\section*{Ballistic space-charge-limited current: limits and scaling}

\textbf{Premises.} The flow is planar, steady and classical, with one carrier type and no fixed charge. Carriers have charge magnitude $q$ and mass $m^*$; $J$ is the current-density magnitude, and $\phi$ is signed so that carriers gain energy $q\phi$. The electrodes are at $x=0$ and $x=L$, with $\phi(0)=0$, $\phi(L)=V$ and $F=d\phi/dx$. Parts (c)--(f) each relax one premise of (b).

\subsection*{(a) Dimensional analysis}
For carriers starting at rest, Poisson's equation is
\begin{equation}
\phi''=\frac{J}{\varepsilon v},\qquad v=\sqrt{2q\phi/m^*}. \label{poisson}
\end{equation}
With zero field at the cathode, $\phi(0)=\phi'(0)=0$ and $\phi(L)=V$ determine $J/\varepsilon$ in terms of $q/m^*$, $V$ and $L$. Matching powers of volt, metre and second gives
\begin{equation}
J=C\,\varepsilon\,(q/m^*)^{1/2}\,V^{3/2}L^{-2}.
\end{equation}

\subsection*{(b) The constant}
Without collisions $q\,d\phi=v\,dp$, where $p$ is the momentum. Multiplying Poisson's equation by $F$ and integrating gives
\begin{equation}
F^2=F_c^2+\frac{2J(p-p_0)}{\varepsilon q},\qquad L=\int_0^V\frac{d\phi}{F}, \label{master}
\end{equation}
where $c$ and $0$ mark values at the cathode. At a virtual cathode $F_c=0$; with $p_0=0$ and $p=\sqrt{2m^*q\phi}$,
\begin{equation}
J_0=\frac{4\varepsilon}{9}\sqrt{\frac{2q}{m^*}}\,\frac{V^{3/2}}{L^2},\qquad \phi=V\left(\frac{x}{L}\right)^{4/3}. \label{cl}
\end{equation}
So $C=4\sqrt2/9$. With $v_L=\sqrt{2qV/m^*}$, the transit time is $T_0=\int_0^L dx/v=3L/v_L$. Below, $j=J/J_0$.

\subsection*{(c) Small $L$: limited supply}
Let $f=F_cL/V\ge0$. Equation (\ref{master}) becomes
\begin{equation}
1=\int_0^1\frac{du}{\sqrt{f^2+\frac{16}{9}j\sqrt u}}. \label{supply}
\end{equation}
The integral falls with both $f$ and $j$, so $j\le1$ and $f$ decreases as $j$ grows. Integrating and squaring yields
\begin{equation}
j(1-j)=\tfrac{27}{16}f^2(1-f),
\end{equation}
\begin{equation}
f\simeq1-\tfrac{16}{27}j\ (j\to0),\qquad f\simeq\sqrt{\tfrac{16}{27}(1-j)}\ (j\to1).
\end{equation}
The midpoint is $j=1/2$, $f=2/3$. If surplus carriers return to the cathode, a supply $J_s$ gives $J=\min(J_s,J_0)$, with crossover at $L_s=L\sqrt{J_0/J_s}$.

\subsection*{(d) Small $V$: injection energy}
Inject all carriers with kinetic energy $E_0=sqV$, keeping $F_c=0$. Then
\begin{equation}
j=\left(\sqrt{1+s}+2\sqrt s\right)^2\left(\sqrt{1+s}-\sqrt s\right),
\end{equation}
\begin{equation}
j\simeq1+3\sqrt s\ (s\to0),\qquad j\simeq\tfrac92\sqrt s\left(1+\tfrac1{12s}\right)\ (s\to\infty).
\end{equation}
The leading forms meet at $s=4/81$, or $qV=81E_0/4$. Below this voltage $J$ tends to $2\varepsilon v_0V/L^2$, where $v_0=\sqrt{2E_0/m^*}$.

\subsection*{(e) Large $V$: non-parabolic band}
Take $E(1+\alpha E)=p^2/2m^*$ for kinetic energy $E$, and $b=\alpha qV$. From (\ref{master}),
\begin{equation}
j=\left[\frac34\int_0^1\frac{du}{[u(1+bu)]^{1/4}}\right]^2,
\end{equation}
\begin{equation}
j\simeq1-\tfrac{3}{14}b\ (b\to0),\qquad j\simeq\frac{9}{4\sqrt b}\left(1-\frac{\kappa}{\sqrt b}\right)\ (b\to\infty).
\end{equation}
For the second form, subtract the large-$b$ integrand and set $w=bu$:
\begin{equation}
\kappa=\int_0^\infty\left[w^{-1/2}-(w+w^2)^{-1/4}\right]dw=\frac{2\sqrt\pi\,\Gamma(3/4)}{\Gamma(1/4)},
\end{equation}
which is 1.20. The leading forms meet at $b=81/16$. Relativistic electrons in vacuum have $\alpha=1/(2m_ec^2)$; their self-magnetic field is omitted here.

\subsection*{(f) Large $L$: scattering}
Add a drag $-m^*v/\tau$ with constant $\tau$. Along a trajectory $dF/dt=J/\varepsilon$, so $F=Jt/\varepsilon$ and $v\propto t/\tau-1+e^{-t/\tau}$. For transit time $\theta\tau$, define
\begin{equation}
g_1=\int_0^\theta(y-1+e^{-y})\,dy,\qquad g_2=\int_0^\theta y(y-1+e^{-y})\,dy.
\end{equation}
Since $L\propto g_1$ and $V\propto g_2$,
\begin{equation}
j=\frac{9g_1^2}{4\sqrt2\,g_2^{3/2}},\qquad \theta_0\equiv\frac{T_0}{\tau}=\frac{3g_1}{\sqrt{2g_2}}.
\end{equation}
Expanding both and eliminating $\theta$,
\begin{equation}
j\simeq1-\tfrac{\theta_0}{10}\ (\theta_0\to0),\qquad j\simeq\frac{243}{64\,\theta_0}\left(1-\frac{81}{8\theta_0^2}\right)\ (\theta_0\to\infty).
\end{equation}
The last leading term is the Mott--Gurney law $J=\frac98\varepsilon\mu V^2/L^3$, with $\mu=q\tau/m^*$. The crossover is $\theta_0=243/64$, or $L=\frac{81}{64}v_L\tau$.

The full result lies below both limiting laws, with the widest gap where they cross. The plot shows $j$ against $\theta_0$ for carriers that start at rest in a parabolic band, with $F_c=0$. Towards small $\theta_0$ the curve approaches the ballistic limit, and towards large $\theta_0$ it joins the Mott--Gurney law.

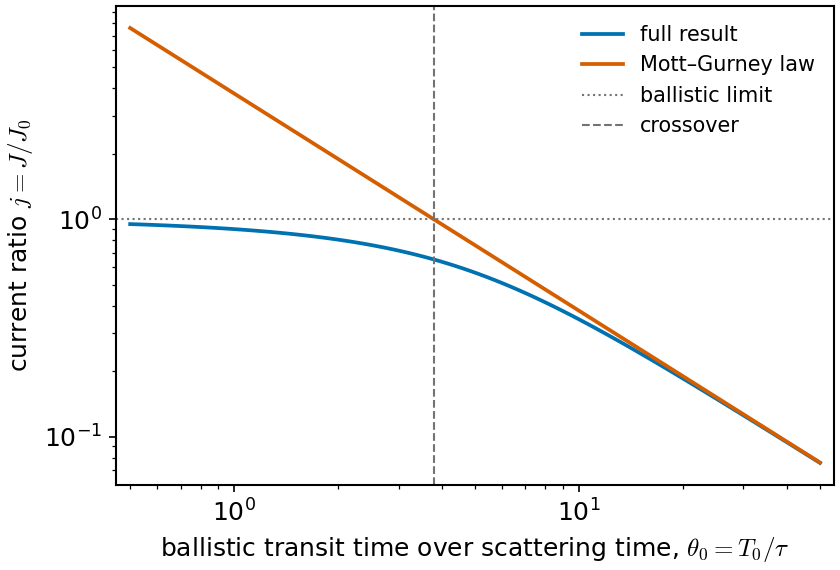

\subsection*{(g) Numbers}
\textbf{Tungsten electrodes, vacuum gap.} Equal work functions and temperatures make $V$ the applied voltage. For $L=$ 1~$\mu$m and $V=$ 10~V:
\begin{itemize}
\item $J_0=$ 0.0738~mA\,$\mu$m$^{-2}$ and $T_0=$ 1.60~ps.
\item An assumed supply of 0.01~mA\,$\mu$m$^{-2}$ gives $f=$ 0.918 and $L_s=$ 2.72~$\mu$m.
\item An assumed injection energy of 0.1~eV gives $j=$ 1.31, with crossover at 2.02~V.
\item The relativistic reduction is 2.1 parts per million, with crossover at $qV=$ 5.17~MeV.
\end{itemize}

\textbf{Model semiconductor layer.} Assume $L=$ 20~nm, $V=$ 0.5~V, relative permittivity 10, $m^*=$ 0.2~$m_e$, $\tau=$ 0.1~ps and $\alpha=$ 0.5~eV$^{-1}$. Then:
\begin{itemize}
\item $J_0=$ 46.1~mA\,$\mu$m$^{-2}$.
\item To first order, non-parabolicity alone lowers $J$ by 5.4\,\% and scattering alone by 6.4\,\%.
\item The scattering crossover is at $L=$ 119~nm, so the model layer lies on the ballistic side.
\end{itemize}